Zero counts behind a solvent filter: limits and scaling

Student: We challenged a solvent filter with gold nanoparticles, and the counter behind it read zero. So the penetration is zero.

Lecturer: A small penetration can also give a zero. Let P be the probability that a particle entering the filter leaves it, the same for every particle in the batch. The retention is 1 − P. My premises: particles arrive as a Poisson process at steady number concentration c, the whole flow q passes the filter and then the counter for a time t, particles pass the filter independently of one another, each particle that gets through is counted independently with efficiency η, and there are no false counts.

Student: That is a lot of knobs for one zero.

Lecturer: Dimensions remove some. The units of c, q and t are 1/volume, volume/time and time, so they combine into one independent dimensionless group, cqt. The bound can depend on cqt, η and the allowed error probability δ, with 0 < δ < 1. Statistics then merges two of these. Independent thinning of a Poisson process leaves it Poisson, so the count K has mean NP, with

N = ηcqt.

N is the mean count expected without the filter. Hence

Pr(K = 0) = exp(−NP).

Setting this equal to δ and writing L = ln(1/δ) gives P = L/N. Since P cannot exceed 1, the upper bound is

P_u = min(1, L/N).

Student: Numbers, please.

Lecturer: Take c = 500 cm⁻³, q = 0.2 cm³/s, t = 1500 s and an assumed η = 0.4. Then N = 60000. At 95 percent confidence L = 2.996, so P_u = 4.99 × 10⁻⁵. Rounding L up to 3 gives the slightly larger bound 3/N. These are results of the model test, since η is assumed.

Student: So P lies below that value with 95 percent probability?

Lecturer: P is a fixed number here; the confidence belongs to the procedure. Before the test, fix this rule: for a count k, report the P at which Pr(K ≤ k) = δ, or 1 if that value exceeds 1. The report falls below the true P only for counts k with Pr(K ≤ k) < δ at the true P. The chance of all those counts together is Pr(K ≤ k) at the largest of them, which is below δ. Your zero is the case k = 0.

SHORT AND LONG TESTS

Student: What if I stop early?

Lecturer: For N ≤ L the bound is 1, so at this confidence a zero excludes no value of P. For N ≪ 1 even a line without a filter reads zero with probability

exp(−N) = 1 − N + N²/2 − …

The crossover N = L lies at the time t_c = L/(ηcq), here 0.0749 s. Beyond it P_u = t_c/t. Just beyond it, with t = t_c(1 + ε) and 0 < ε ≪ 1, P_u = 1 − ε + ε² − …. Far beyond it, doubling c, q, t or η halves the bound.

Student: And if my manager wants more confidence?

Lecturer: Write γ = 1 − δ. For small γ,

L = −ln(1 − γ) = γ + γ²/2 + …,

so the price is linear in γ. For small δ it is logarithmic: each tenfold cut in δ adds ln 10 to L. A marker between the regimes is L = 1, at δ = 1/e. Going from 95 to 99 percent at the same bound multiplies the test time by 1.54.

A COUNTED DOSE

Student: Suppose I inject exactly M particles. Then your Poisson arrivals are gone.

Lecturer: Agreed. Let all M enter the filter, and let every one that gets through reach the counter during the count. Each is counted with probability ηP, so Pr(K = 0) = (1 − ηP)^M. Setting this equal to δ gives

P_M = [1 − exp(−L/M)]/η,

again capped at 1. For M ≫ L,

P_M = (L/(ηM)) [1 − L/(2M) + …].

Student: So the Poisson formula was wrong?

Lecturer: It answers a different sampling premise. Before capping, with N = ηM, it gives the larger bound, because 1 − exp(−x) < x for x > 0. It therefore stays valid for the counted dose. For M = cqt = 1.50 × 10⁵ the leading relative difference L/(2M) is 9.99 × 10⁻⁶.

For M ≪ L the uncapped expression tends to 1/η, with leading correction −exp(−L/M)/η. For η < 1 the limit 1/η exceeds 1, so the cap takes over. It ends where (1 − η)^M = δ, that is, at M = L/[−ln(1 − η)]. Here that is M = 5.86, with M treated as continuous.

AN UNCERTAIN REFERENCE

Student: You assumed η. Your N is a guess, and so is your bound.

Lecturer: Then measure the reference. Return to Poisson arrivals, bypass the filter for a time τ with the same c, q and η, and count m ≥ 1 particles. With r = t/τ, the two counts have means in the ratio rP : 1. Given their total, K is binomial, and each count belongs to the filtered run with probability rP/(1 + rP). If K = 0, the total is m, and

Pr(K = 0 | total m) = (1 + rP)^(−m).

Setting this equal to δ gives

P_r = [exp(L/m) − 1]/r,

capped at 1. The earlier coverage argument applies at each fixed total, and η has dropped out.

Student: What does the finite m cost me?

Lecturer: Put N̂ = rm, the estimate of N. For m ≫ L,

P_r = (L/N̂) [1 + L/(2m) + …].

For m ≪ L the uncapped bound grows exponentially:

P_r = (exp(L/m)/r) [1 − exp(−L/m)].

The crossover is m ≈ L. At m = L, treated as continuous, the bound is e − 1 times L/N̂.

The plot below shows the uncapped P_r divided by L/N̂ against m, again treated as continuous, at 95 percent confidence. To the right of m = L the full result approaches 1 and the leading correction merges with it. To the left the full result climbs steeply, and the leading correction falls well short of it.

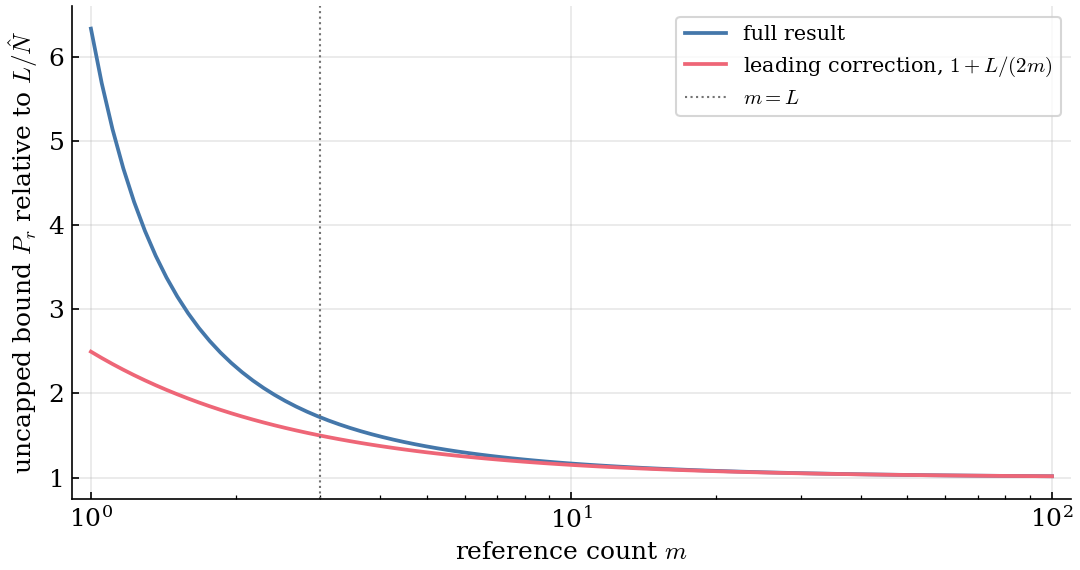

Take a made-up reading m = 36 in τ = 1 s. Then N̂ = 54000 and P_r = 5.79 × 10⁻⁵, against L/N̂ = 5.55 × 10⁻⁵. The full increase is 4.28 percent; the leading term gives 4.16 percent. With m = 1 the uncapped bound would be 6.34 times L/N̂.

CAN THE TEST SUCCEED?

Student: Fine. I run long enough and prove any penetration I like.

Lecturer: If the test passes only on a zero count, you still have to get the zero. With η known, a target bound P_t < 1 needs N = L/P_t. If the true penetration is P₀ = ρP_t, the chance of a zero count is

exp(−NP₀) = exp(−Lρ) = δ^ρ.

For ρ ≪ 1/L this is 1 − Lρ + (Lρ)²/2 − …, so the test usually passes. For ρ ≫ 1/L it is exponentially small. The crossover is ρ = 1/L.

Student: So a filter that just meets the target...

Lecturer: ...has ρ = 1 and passes with probability δ. To pass with probability s, it needs

P_t/P₀ = L/ln(1/s).

For s = 90 percent, the filter must be 28.4 times better than the target. With the assumed η, a target of P_t = 1 × 10⁻⁵ takes 7490 s. A longer test tightens the bound that a zero would give, as 1/t, and lowers the chance of that zero, as exp(−ηcqP₀t).